Dear colleague,

In the reference case of the model below, the end-point trace of a resist strip has a tail because the edge of the wafer clears later than the centre, and the length and shape of that tail follow from the film thickness and the radial rate profile. I derive the trace first and then change one condition at a time, predicting the sign and rough size of each response before calculating it.

These are my premises. At time t = 0 a round wafer of radius Rw is covered by resist of uniform thickness d. At distance r from the centre the resist is removed at the rate

R(r) = R₀(1 − a r²/Rw²), with 0 < a < 1,

and this rate stays constant until the film at that place is gone. The layer beneath gives no product. The signal S, with its background subtracted, is a constant C times the volume of resist removed per unit time from the whole wafer, and it follows that removal without delay. The reference case has a centre clearing time t₀ = d/R₀ = 30 s and a = 0.30. All numbers below belong to this model. Sections 6 and 7 each replace one of its premises.

The reference trace

Put u = r²/Rw², the fraction of the wafer area inside radius r, and b = 1 − a, the ratio of edge rate to centre rate. The ring at u etches at R₀(1 − au) and clears at t₀/(1 − au). Between t₀ and t₀/b the cleared region is therefore a central disc of area fraction U = (1 − t₀/t)/a, and the fraction still covered is

A = 1 − U = (t₀/t − b)/a.   (1)

A ring of width du has area πRw² du, so the signal is CπRw²R₀ times the integral of 1 − au from u = U to u = 1. That integral equals [(t₀/t)² − b²]/(2a). Before t₀ the lower limit is zero, and the signal has the plateau value S₀ = CπRw²R₀(1 − b²)/(2a) = CπRw²R₀(1 − a/2). The normalised signal s = S/S₀ is thus

s(t) = [(t₀/t)² − b²]/(1 − b²) for t₀ ≤ t ≤ t₀/b,   (2)

with s = 1 before this interval and s = 0 after it.

A second form of (2) will carry much of the reasoning. Both the enclosed area and the rate are linear in u, so the rates are spread evenly over the area between a lowest value R₋ and a highest value R₊, here bR₀ and R₀. At time t the rings still covered are those with rates below d/t, and each contributes in proportion to its rate. Hence

s(t) = [(d/t)² − R₋²]/(R₊² − R₋²) for d/R₊ ≤ t ≤ d/R₋.   (3)

The tail begins at t₁ = d/R₊ and ends at t₂ = d/R₋, when the last resist clears. For our profile these times and the tail width W = t₂ − t₁ are

t₁ = t₀,   t₂ = t₀/b,   W = t₀a/b.   (4)

Solving (2) for the time T(f) at which s has fallen to a level f between 0 and 1 gives

T(f) = t₀/√[b² + f(1 − b²)].   (5)

I call tₕ = T(1/2) the half-signal time. By (3) it is the clearing time of the ring whose rate is the root mean square of the two extremes:

tₕ = d/√[(R₊² + R₋²)/2] = t₀√[2/(1 + b²)].   (6)

Finally, the time integral of S is C times the whole resist volume πRw²d, whatever the order in which that volume is removed. With the mean rate Rₘ = (R₊ + R₋)/2, the area under the normalised trace, counted from t = 0, is therefore

tₘ = d/Rₘ = t₀/(1 − a/2).   (7)

In the reference case the tail runs from 30 s to t₂ = 42.86 s, so W = 12.86 s. The half-signal time is tₕ = 34.76 s, and tₘ = 35.29 s.

1. What if the film is thicker, or the whole strip faster?

Raise d by 10% and leave the rates alone. Every ring then needs 10% longer, while the volume removed per second on the plateau is unchanged. I expect a trace of the same height, stretched by that percentage along the time axis.

Equation (2) confirms this, since t and t₀ enter it through their ratio. The tail now begins at 33.00 s, passes half signal at 38.23 s and ends at 47.14 s. Its width is 14.14 s.

Now raise R₀ by 10% instead, at the original thickness. The same volume must come off sooner, so the trace should be higher and shorter, with its area preserved. The plateau rises by 10%, and t₀ = d/R₀ falls by 9.1%, taking all the other times with it. The tail runs from 27.27 s to 38.96 s.

Neither change alters t₂/t₁ = 1/b. You can therefore obtain a = 1 − t₁/t₂ from the two ends of the tail without knowing d, R₀ or C.

2. What if the edge slows down while the centre rate stays fixed?

Raise a by 10% of its value, to 0.33. The centre is untouched, so the onset stays where it was. The edge rate drops by 4.3%, so the end should come later by about that percentage. The whole of this delay goes into the tail width, which should grow more than in proportion to a: the spread of rates is larger, and the slowest ring is also slower. The half-signal time should rise by a smaller fraction than t₂, because it depends on both extreme rates and the larger of them has not moved.

Logarithmic differentiation of (4) and (6) at fixed t₀ gives the sensitivities

∂ln t₂/∂ln a = a/b = 0.429,
∂ln W/∂ln a = 1/b = 1.43,
∂ln tₕ/∂ln a = ab/(1 + b²) = 0.141.

To first order, then, t₂ rises by 4.3%, W by 14.3% and tₕ by 1.4%. Inserting the new a in the full formulas gives 4.5%, 14.9% and 1.4%. The plateau, proportional to 1 − a/2, falls by 1.8%.

In seconds, the last resist clears 1.92 s later, while the half-signal point moves by 0.49 s. Suppose you stop the strip after a fixed wait from half signal, and choose the wait t₂ − tₕ = 8.10 s that just clears the reference wafer. The changed wafer needs a wait of 9.53 s, so you would stop 1.43 s too early. By (1), an outer ring holding 6.7% of the wafer area would still carry resist.

3. What if the profile steepens while the mean rate stays fixed?

Take the same step in a, but raise R₀ so that Rₘ is unchanged. The plateau and the area tₘ then keep their values. With ε = a/(2 − a) the profile can be written

R = Rₘ[1 + ε(1 − 2u)],

so a larger a speeds up the inner half of the area and slows down the outer half. The onset must come earlier and the end later. The two extreme rates move by equal and opposite amounts, but a small change δR shifts a clearing time d/R by −d δR/R², which is larger in magnitude for the slower ring. I expect the end to move about 1/b² = 2.0 times as far as the onset.

For the half-signal time, note that the root mean square of two numbers grows when they move apart at a fixed mean. By (6), tₕ should therefore come earlier, although the same step in a made it later in section 2.

The calculation uses R₊ = Rₘ(1 + ε) and R₋ = Rₘ(1 − ε), which give

t₁ = tₘ/(1 + ε),   t₂ = tₘ/(1 − ε),   tₕ = tₘ/√(1 + ε²).   (8)

As ε goes from 0.176 to 0.198, the onset advances by 0.53 s and the end is delayed by 1.13 s, a ratio of 2.13. The half-signal time advances by 0.13 s. A trigger at half signal thus fires earlier on a wafer that finishes later. The sign of ∂tₕ/∂a depends on which rate is held fixed.

4. What if the edge is the fast side?

Reverse the curvature, so that R = R₀(1 + au) with the reference values of R₀ and a. Every ring outside the centre is now faster than the centre, and t₀ becomes the end of the tail instead of its beginning. The spread of rates is still aR₀, but it lies around a higher mean. Since an interval of rate maps onto an interval of time with the factor d/R², I expect the width to be multiplied by about the squared ratio of the old mean rate to the new one, [(1 − a/2)/(1 + a/2)]² = 0.55.

The rates are again spread evenly over the area, so (3) applies with R₊ = (1 + a)R₀ and R₋ = R₀. It gives

t₁ = t₀/(1 + a),   t₂ = t₀,   W = t₀a/(1 + a).

The tail runs from 23.08 s to 30 s, and by the first form of (6) it passes half signal at 25.87 s. Its width is 6.92 s, which is (1 − a)/(1 + a) = 0.538 times the reference width. The plateau rises by 35.3%.

Compare this with a reversal that keeps both extreme rates, R = R₀(b + au). The wafer now clears from the edge inwards, yet R₊, R₋ and Rₘ are those of the reference case. By (3) the response of the trace is zero at every instant. The signal therefore cannot tell you which of these two profiles you have, and the quantity 1 − t₁/t₂ of section 1 measures 1 − R₋/R₊ wherever the fast side lies.

5. What if you lower the trigger level?

Return to the reference wafer and move the trigger from f = 1/2 to f = 0.10. It will fire later, and the remaining wait can be estimated from the slope at the end of the tail. Differentiating (2) gives

ds/dt = −2t₀²/[(1 − b²)t³],

which equals −2b³/[(1 − b²)t₀] at t₂. Following this tangent back from zero to the level f gives a wait of f(1 − b²)t₀/(2b³) = 2.23 s. The slope becomes less steep with time, so the tail is convex and lies above its tangent. The trace therefore reaches f later than the tangent does, and the true wait must be shorter than this estimate.

Equation (5) puts the trigger at 40.79 s, which is 6.03 s after half signal and leaves a wait of 2.07 s.

At either trigger the covered fraction of the wafer should exceed the signal fraction, because the surviving resist is the part that etches most slowly. Dividing (1) by (2) gives

A/s = (1 + b)/(t₀/t + b),

which exceeds 1 inside the tail. At half signal 54.4% of the area is still covered, and at the lower trigger 11.8%. The thickness left at the edge is d(1 − t/t₂), or 18.9% and 4.8% of the original film at the two triggers.

The lower trigger also gives more weight to the edge rate, since the bracket in (5) can be written f + (1 − f)b². It should therefore follow the drift of section 2 more closely. Repeating that drift with a fixed wait chosen for the lower trigger, I find that you would stop 0.45 s too early, compared with 1.43 s for the trigger at half signal.

6. What if the rate rises as the wafer clears?

Here I replace the premise of constant rates by a model of loading. All local rates are proportional to one reactant density n, and the radial profile keeps its shape. The reactant is supplied at a constant rate and lost by two paths. The first loss is proportional to n and independent of the wafer. The second is consumption by the resist, proportional to ng, where g is the covered share of the wafer with each ring weighted by its rate; g = 1 on the plateau. Let κ be the ratio of the second loss to the first at g = 1. I take an assumed value κ = 1.

If n adjusts without delay, the balance of supply and loss gives n ∝ 1/(1 + κg). I choose the supply so that the plateau rates equal those of the reference case. All rates are then multiplied by

m = (1 + κ)/(1 + κg).

Nothing changes before t₀, so the onset stays put. After t₀ the multiplier exceeds 1, so the last resist clears earlier. The time needed for a given etch depth is proportional to 1/m, which is linear in g, and taking g to average about 1/2 over the tail predicts a width multiplied by about (1 + κ/2)/(1 + κ) = 0.75. Meanwhile the faster etching of the surviving resist makes up for part of the lost area. The signal should begin to fall more gently, and for that reason I expect the half-signal point to come later.

To calculate this, define an effective time θ by dθ/dt = m, with θ = 0 at t = 0. The depth etched at a covered ring is R(r)θ, so g = s(θ), with s the function (2). The normalised signal is now

σ = mg = (1 + κ)g/(1 + κg).

Its slope is dσ/dt = [(1 + κ)²/(1 + κg)³] ds/dθ. Relative to the reference trace, the slope at the onset is divided by 1 + κ and the slope at the end is multiplied by (1 + κ)².

Integrating dt = dθ/m from the onset gives

t = t₀ + [θ − t₀ + κJ(θ)]/(1 + κ),   (9)

where J(θ) is the integral of s from t₀ to θ,

J(θ) = (θ − t₀)(t₀/θ − b²)/(1 − b²).

The last resist clears when θ reaches the reference value t₂, and there J = tₘ − t₀ by (7). The end of the loaded tail is therefore at

t₂′ = (t₂ + κtₘ)/(1 + κ).   (10)

This is a weighted mean of t₂ and tₘ, so increasing κ moves the end towards tₘ without passing it. For the assumed κ, t₂′ = 39.08 s, earlier than the reference by 3.78 s. The width is multiplied by 0.71. This is below my estimate because the average of g over θ in the tail is (tₘ − t₀)/W = b/(1 + b) = 0.412, which is less than 1/2.

Half signal, σ = 1/2, requires g = 1/(2 + κ). Equation (5) with this value of f gives θ = 36.93 s, and (9) converts it to a clock time of 35.65 s. The half-signal point is later by 0.90 s, although the wafer finishes sooner. The wait needed after half signal falls from 8.10 s to 3.42 s.

Converting every θ in the tail to clock time by (9) gives the whole loaded trace, plotted here for κ = 1 beside the reference trace (2), both with t₀ = 30 s and a = 0.30. The loaded signal leaves the plateau more gently and is still above the reference at half signal. It then falls through the reference curve and reaches zero at 39.08 s instead of 42.86 s.

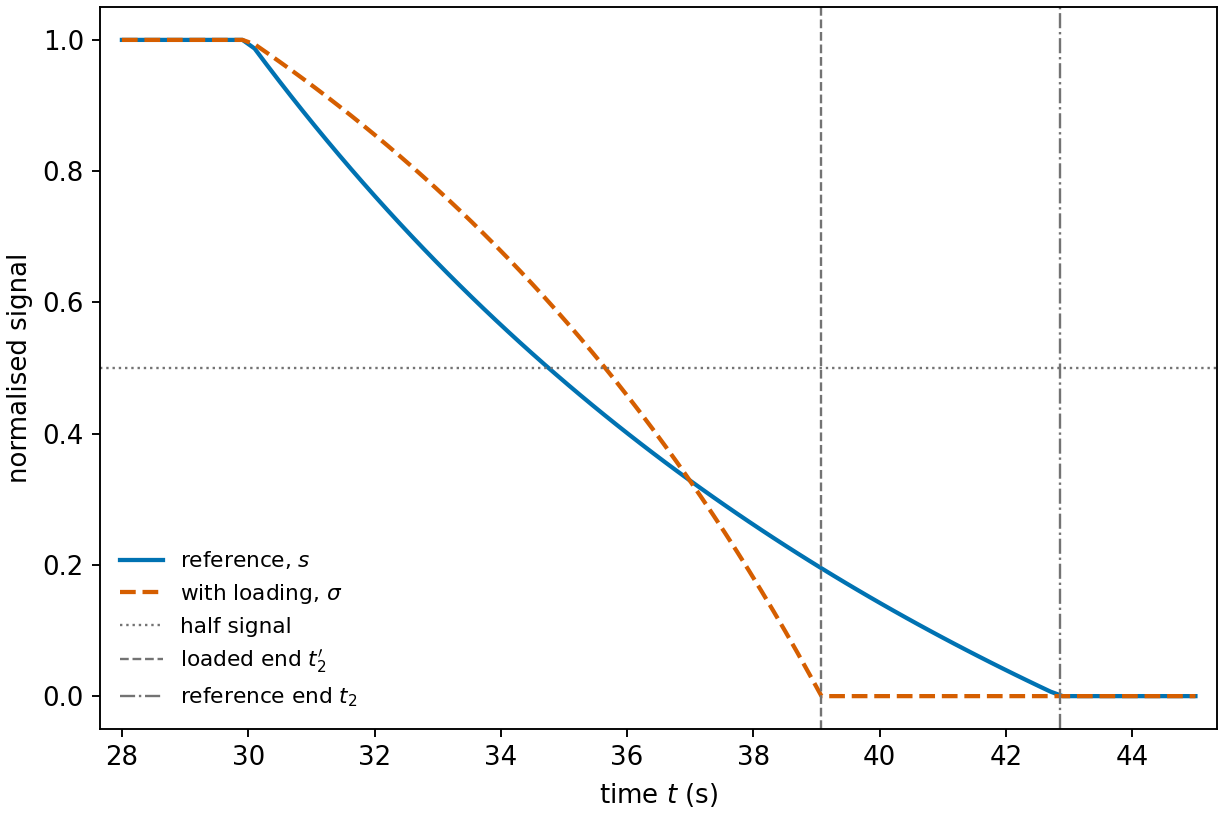

7. What if the detector is slow?

Restore the constant rates, and let the normalised reading y follow the signal with a first-order lag,

τ dy/dt = s − y,

with an assumed time constant τ = 2 s. I take the reading to have settled at y = 1 when the tail begins. The reading is then an exponentially weighted average of earlier signal values, with mean age τ. Since s does not rise, this average lies at or above the present value of s, and every level is crossed later. Such an average delays a long straight ramp by τ, so I expect the half-signal point to move by about τ. The wafer itself still clears at t₂.

Put w = t/τ and w₀ = t₀/τ. Multiplying the lag equation by exp(w) and integrating from w₀ with s from (2) gives, within the tail,

y = exp(w₀ − w) + [w₀² exp(−w)(G(w) − G(w₀)) − b²(1 − exp(w₀ − w))]/(1 − b²).   (11)

Here G(w) = Ei(w) − exp(w)/w, and Ei is the exponential integral, whose derivative is exp(w)/w. It follows that G has the derivative exp(w)/w² needed for the first term of (2).

Solving (11) for y = 1/2 gives 36.84 s, a delay of 2.08 s. At the moment the last resist clears, the reading is still y(t₂) = 0.105. After that s = 0, and the reading decays as y(t₂) exp[−(t − t₂)/τ]. Because y(t₂) lies above the lower trigger level f = 0.10, that trigger now fires a time τ ln[y(t₂)/f] = 0.09 s after the wafer is clear. Without the lag it fired 2.07 s before.

Reading the responses together

The shifts from the reference case are listed in the order onset, half-signal point, last clearing.

Thicker film: +3.00 s, +3.48 s, +4.29 s.
Faster strip: −2.73 s, −3.16 s, −3.90 s.
Larger a at fixed centre rate: 0 s, +0.49 s, +1.92 s.
Larger a at fixed mean rate: −0.53 s, −0.13 s, +1.13 s.
Reversed curvature at fixed centre rate: −6.92 s, −8.89 s, −12.86 s.
Loading: 0 s, +0.90 s, −3.78 s.
Detector lag: 0 s, +2.08 s, 0 s.

For the steeper profile at fixed mean rate, and again for loading, the half-signal point and the last clearing move in opposite directions. A shift of the half-signal time by itself therefore does not tell you whether to lengthen or shorten the strip.

If you record the onset, the half-signal point and the end of a trace with a detector free of lag, you can also test the premises. Substituting R₊ = d/t₁ and R₋ = d/t₂ in (6) shows that

Q = (tₕ²/2)(1/t₁² + 1/t₂²)

equals 1 for every trace of the form (3), and so for all the changes of sections 1 to 4. The three times of the loaded trace give Q = 1.12. A value of Q different from 1 cannot be produced by any choice of d, R₀ and a, and it means that at least one premise behind (2) does not hold for your strip.

Yours,
your colleague in theory